# Voltage division and bipolar tunnelling on an insulating film

An adsorbate on an insulating film sits between two electrodes: the metal substrate below the film and the tip across the vacuum gap. A bias therefore moves its levels with respect to both Fermi levels. For a film of thickness $d$ and relative permittivity $\varepsilon_r$, a vacuum gap $z$, and a level at energy $E>0$ above the substrate Fermi level at zero bias, this page derives

$$
\eta=\frac{d}{d+\varepsilon_r z},\qquad V_+=\frac{E}{e(1-\eta)},\qquad V_-=-\frac{E}{e\,\eta}.
$$

Here $\eta$ is the fraction of the bias that drops in the film, and $V_\pm$ are the two sample voltages at which the same empty level starts to carry current.

## Premises and conventions

- **Bias.** $V$ is the potential of the substrate relative to the tip, and $e>0$ is the elementary charge. With $\mu_S$ and $\mu_T$ the Fermi levels of substrate and tip, $\mu_T-\mu_S=eV$.
- **Current.** $I$ is positive when electrons pass from the tip to the substrate.
- **Geometry.** Substrate surface, film surface and tip are parallel planes. The coordinate $x$ runs from the substrate at $x=0$ through the film surface at $x=d$ to the tip at $x=d+z$.
- **Dielectric.** The film responds linearly with the static permittivity $\varepsilon_r$. The film and its surface carry no free charge, and the charge of the tunnelling electron is left out of the electrostatics.
- **Dipoles.** Dipole layers at the interfaces do not change with the field.
- **Level.** The adsorbate has one sharp, spinless state, whose energy follows the electrostatic potential at the film surface. Filling and emptying take place at the same energy.
- **Transport.** Electrons hop one after another between the level and each electrode. The film has no states of its own at the energies considered.

## 1. How the voltage divides

Let $U$ be the total fall of electrostatic potential from $x=0$ to $x=d+z$, apart from the fixed interface dipoles. Without free charge, the displacement field is uniform in each layer and continuous at the film surface. The fields $F_f$ in the film and $F_v$ in the vacuum, counted positive toward the tip, therefore obey

$$
\varepsilon_r F_f=F_v .
$$

The two potential drops add up to the total:

$$
F_f d+F_v z=U .
$$

Inserting the first equation into the second gives $F_f(d+\varepsilon_r z)=U$, so that

$$
F_f=\frac{U}{d+\varepsilon_r z},\qquad F_v=\frac{\varepsilon_r U}{d+\varepsilon_r z}.
$$

The fraction of $U$ that drops in the film is

$$
\eta=\frac{F_f d}{U}=\frac{d}{d+\varepsilon_r z},
$$

and the fraction in the gap is

$$
1-\eta=\frac{\varepsilon_r z}{d+\varepsilon_r z},\qquad \frac{\eta}{1-\eta}=\frac{d}{\varepsilon_r z}.
$$

The film thus counts as a vacuum layer of thickness $d/\varepsilon_r$.

## 2. The contact potential

The total drop $U$ equals the bias $V$ when the two work functions agree. To treat the general case, let $\Phi_T$ be the work function of the tip and $\Phi_S$ that of the film-covered substrate, both defined without a field in film and gap.

The potential falls by $\eta U$ across the film, which raises the energy of an electron there by $e\eta U$. The vacuum energy just outside the film is therefore $\mu_S+\Phi_S+e\eta U$. Just outside the tip it is $\mu_T+\Phi_T$. The difference of the two must equal the energy gained across the gap:

$$
\mu_T+\Phi_T-(\mu_S+\Phi_S+e\eta U)=e(1-\eta)U .
$$

With $\mu_T-\mu_S=eV$ this becomes

$$
eU=eV+\Delta,\qquad \Delta=\Phi_T-\Phi_S .
$$

The contact potential thus divides in the same ratio as the bias.

## 3. The level seen from each electrode

Let $E_0$ be the energy of the level above $\mu_S$ when there is no field, that is, at $U=0$. The potential at the film surface lies $\eta U$ below that of the substrate. An electron has charge $-e$, so the level rises by $e\eta U$. Its energy relative to the substrate Fermi level is

$$
w_S=E_0+e\eta U=E_0+\eta\Delta+e\eta V .
$$

At zero bias this is

$$
E=E_0+\eta\Delta ,
$$

which is the energy $E$ in the result at the top of the page. Hence

$$
w_S=E+e\eta V .
$$

The tip Fermi level lies $eV$ above $\mu_S$, so relative to the tip

$$
w_T=w_S-eV=E-e(1-\eta)V .
$$

A positive bias raises the level with respect to the substrate and lowers it with respect to the tip. A negative bias does the reverse.

## 4. When the level carries current

Let $n$ be the mean occupation of the level, and let $\gamma_S$ and $\gamma_T$ be its tunnelling rates to substrate and tip. The Fermi function is

$$
f(w)=\frac{1}{e^{w/k_BT}+1},
$$

where the $e$ in the exponential is Euler's number. Write $f_S=f(w_S)$ and $f_T=f(w_T)$. The tip fills the empty level at the rate $\gamma_T f_T$ and empties the filled level at the rate $\gamma_T(1-f_T)$. Its net contribution to $dn/dt$ is

$$
\gamma_T f_T(1-n)-\gamma_T(1-f_T)n=\gamma_T(f_T-n).
$$

The substrate contributes in the same way, so that

$$
\frac{dn}{dt}=\gamma_T(f_T-n)+\gamma_S(f_S-n).
$$

In the steady state the left side vanishes, which gives

$$
n=\frac{\gamma_T f_T+\gamma_S f_S}{\gamma_T+\gamma_S}.
$$

The current is $e$ times the net flow from the tip into the level:

$$
I=e\gamma_T(f_T-n)=I_0\,(f_T-f_S),\qquad I_0=\frac{e\,\gamma_S\gamma_T}{\gamma_S+\gamma_T}.
$$

In the limit $T\to0$ each Fermi function is a step. The current then vanishes when $w_S$ and $w_T$ have the same sign, and it flows when their signs differ. In words, the level conducts when it lies between the two Fermi levels.

## 5. The two thresholds

A conducting range begins where the level meets one of the Fermi levels.

**Alignment with the tip.** Setting $w_T=0$ gives $E=e(1-\eta)V$, hence

$$
V_+=\frac{E}{e(1-\eta)}=\frac{E}{e}\left(1+\frac{d}{\varepsilon_r z}\right).
$$

**Alignment with the substrate.** Setting $w_S=0$ gives $E=-e\eta V$, hence

$$
V_-=-\frac{E}{e\eta}=-\frac{E}{e}\left(1+\frac{\varepsilon_r z}{d}\right).
$$

For $E>0$ the bias axis splits into three ranges at $T\to0$:

| Bias | $w_S$ | $w_T$ | $f_S$ | $f_T$ | Current |
|---|---|---|---|---|---|
| $V>V_+$ | positive | negative | 0 | 1 | $+I_0$ |
| $V_-<V<V_+$ | positive | positive | 0 | 0 | 0 |
| $V<V_-$ | negative | positive | 1 | 0 | $-I_0$ |

Above $V_+$ an electron enters the level from the tip and leaves into the substrate. Below $V_-$ an electron enters from the substrate and leaves into the tip. One empty level therefore produces a current step at each polarity, which is bipolar tunnelling.

For a level that is filled at zero bias, $E<0$, the two alignment equations are unchanged. The alignment with the tip then lies at negative bias and the alignment with the substrate at positive bias.

### What the pair of thresholds determines

Dividing the two results gives the voltage division without knowledge of $E$:

$$
\frac{V_+}{\lvert V_-\rvert}=\frac{\eta}{1-\eta}=\frac{d}{\varepsilon_r z}.
$$

Adding their reciprocals gives the level energy without knowledge of $\eta$:

$$
\frac1{V_+}+\frac1{\lvert V_-\rvert}=\frac{e(1-\eta)+e\eta}{E}=\frac eE .
$$

### Condition on the vacuum barrier

Without image forces, the vacuum energy varies linearly across the gap, so its height above the level is smallest at one of the two ends. At the film surface this height is $\Phi_S-E_0$, because the field shifts the level and the vacuum energy there equally. At the tip it is $\Phi_T-w_T$. Between the thresholds $w_T$ is largest at $V_-$, where $w_S=0$ and $w_T=e\lvert V_-\rvert$. The level thus stays below the vacuum barrier from $V_-$ to $V_+$ if

$$
E_0<\Phi_S\qquad\text{and}\qquad e\lvert V_-\rvert<\Phi_T .
$$

## 6. Moving the tip

When the tip retracts, $\eta$ falls. If $\Delta\neq0$, the zero-bias energy $E=E_0+\eta\Delta$ changes as well, so the quantity to hold fixed is $E_0$. Inserting it into the thresholds and using $\eta/(1-\eta)=d/(\varepsilon_r z)$ gives

$$
eV_+=E_0+(E_0+\Delta)\frac{d}{\varepsilon_r z},\qquad
eV_-=-E_0\left(1+\frac{\varepsilon_r z}{d}\right)-\Delta .
$$

The derivatives with respect to the gap are

$$
\frac{dV_+}{dz}=-\frac{(E_0+\Delta)\,d}{e\,\varepsilon_r z^2},\qquad
\frac{dV_-}{dz}=-\frac{E_0\,\varepsilon_r}{e\,d}.
$$

For $E_0>0$ and $E_0+\Delta>0$ both derivatives are negative. Under these conditions $E=(1-\eta)E_0+\eta(E_0+\Delta)$ is positive too, so $V_+>0$ and $V_-<0$. Retraction therefore has the following effect:

- The positive threshold moves toward zero bias.
- The negative threshold moves away from zero bias.
- The magnitudes change in opposite directions, while both signed voltages decrease.

For $\Delta=0$ the ratio of the slopes is

$$
\frac{dV_-/dz}{dV_+/dz}=\left(\frac{\varepsilon_r z}{d}\right)^2=\left(\frac{1-\eta}{\eta}\right)^2 .
$$

The threshold that belongs to the smaller voltage fraction is the more sensitive one.

### Telling an empty level from a filled one

A step at negative bias can come from an empty level aligned with the substrate, or from a filled level aligned with the tip. Take $\Delta=0$. In the first case the magnitude of the threshold is

$$
\frac{E}{e}\left(1+\frac{\varepsilon_r z}{d}\right),
$$

which grows with $z$. In the second case, with $E<0$, it is

$$
\frac{\lvert E\rvert}{e}\left(1+\frac{d}{\varepsilon_r z}\right),
$$

which shrinks with $z$. Within the model, the direction of the shift on retraction identifies the process.

## 7. Shape of the conductance peaks

At finite temperature each step is rounded. Take $\gamma_S$ and $\gamma_T$ independent of $V$, and the lifetime broadening of the level small compared with $k_BT$. Differentiating $I=I_0(f_T-f_S)$ with $dw_T/dV=-e(1-\eta)$ and $dw_S/dV=e\eta$ yields

$$
\frac{dI}{dV}=eI_0\left[(1-\eta)\,g(w_T)+\eta\,g(w_S)\right],
$$

where

$$
g(w)=-\frac{df}{dw}=\frac{1}{4k_BT\cosh^2(w/2k_BT)} .
$$

The first term peaks at $w_T=0$, which is $V_+$, and the second at $w_S=0$, which is $V_-$. The function $g$ falls to half its maximum where $\cosh^2(w/2k_BT)=2$, or $w=\pm2k_BT\ln(1+\sqrt2)$. Its full width at half maximum is thus $4k_BT\ln(1+\sqrt2)$ in energy. Dividing by the rate at which the level moves with bias gives the widths in voltage:

$$
\delta V_+=\frac{4k_BT\ln(1+\sqrt2)}{e(1-\eta)},\qquad
\delta V_-=\frac{4k_BT\ln(1+\sqrt2)}{e\,\eta}.
$$

Each term integrates over $V$ to $I_0$, because $g$ has unit area. The two peaks have equal areas, and their widths stand in the same ratio as the magnitudes of their thresholds:

$$
\frac{\delta V_-}{\delta V_+}=\frac{1-\eta}{\eta}=\frac{\lvert V_-\rvert}{V_+}.
$$

## 8. An orbital centred above the film surface

Now replace the premise that the level follows the potential at the film surface. Let it follow the potential at a height $a$ above that surface, with $0<a<z$. The potential drop between the substrate and this point is

$$
F_f d+F_v a=F_f(d+\varepsilon_r a),
$$

so the fraction that acts on the level is

$$
\eta_a=\frac{d+\varepsilon_r a}{d+\varepsilon_r z}.
$$

The steps of sections 3 to 5 that lead to the thresholds use the fraction at the position of the level and nothing else about the division. The thresholds therefore follow by writing $\eta_a$ for $\eta$, with $E$ the zero-bias energy as before. Since $\eta_a>\eta$, at fixed $E$ the positive threshold moves up and the negative one moves closer to zero bias.

## 9. Illustration: Au adatom on MgO/Ag(100)

Consider a model of a Au adatom on an MgO film on Ag(100), with these inputs:

- The film has an assumed thickness of 1.0 nm. It is assumed to have the static dielectric constant of bulk MgO, $\varepsilon_r=$ 9.8 (room temperature, compiled value, Hong 2013).
- The adatom has an empty level at an assumed energy $E_0=$ 0.5 eV, which follows the potential at the film surface.
- The tip is a model silver tip that ends in a (100) facet, with $\Phi_T=$ 4.36 eV (compiled value, Patra 2017). The film-covered substrate is assumed to have the same work function, so $\Delta=0$ and $E=E_0$.
- The temperature is 5 K.

The formulas of sections 1 and 5 give, for three gaps:

| $z$ (nm) | $\eta$ | $V_+$ (V) | $V_-$ (V) |
|---|---|---|---|
| 0.5 | 0.169 | 0.602 | −2.95 |
| 0.6 | 0.145 | 0.585 | −3.44 |
| 0.7 | 0.127 | 0.573 | −3.93 |

From the first row to the last, $V_+$ moves toward zero and $V_-$ away from it. At all three gaps $e\lvert V_-\rvert$ is smaller than $\Phi_T$, and $E_0$ is smaller than $\Phi_S$, so the barrier condition of section 5 holds.

The negative threshold shifts far more with the gap than the positive one, as the plot of both against $z$ shows for $d=$ 1.0 nm, $\varepsilon_r=$ 9.8, $E_0=$ 0.5 eV and $\Delta=0$. Between the two curves the level carries no current in the limit $T\to0$, and this range widens as the tip retracts.

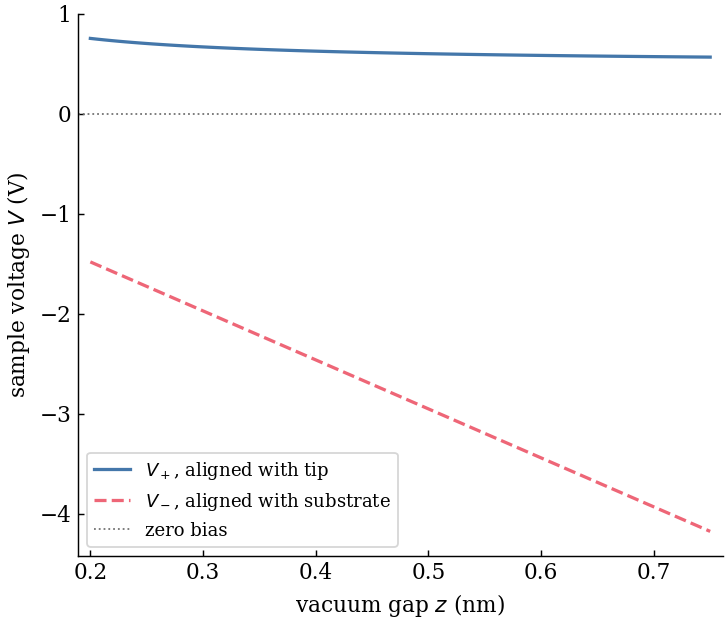

At the middle gap the slopes are $dV_+/dz=$ −0.142 V/nm and $dV_-/dz=$ −4.90 V/nm. The thermal widths of the conductance peaks are $\delta V_+=$ 1.78 mV and $\delta V_-=$ 10.5 mV.

If the level instead follows the potential at an assumed height $a=$ 0.1 nm above the film, with the same $E$ and the middle gap, the fraction becomes $\eta_a=$ 0.288. The thresholds are then $V_+=$ 0.702 V and $V_-=$ −1.74 V. All these voltages are results of the model, since they rest on the assumed level energy and film thickness.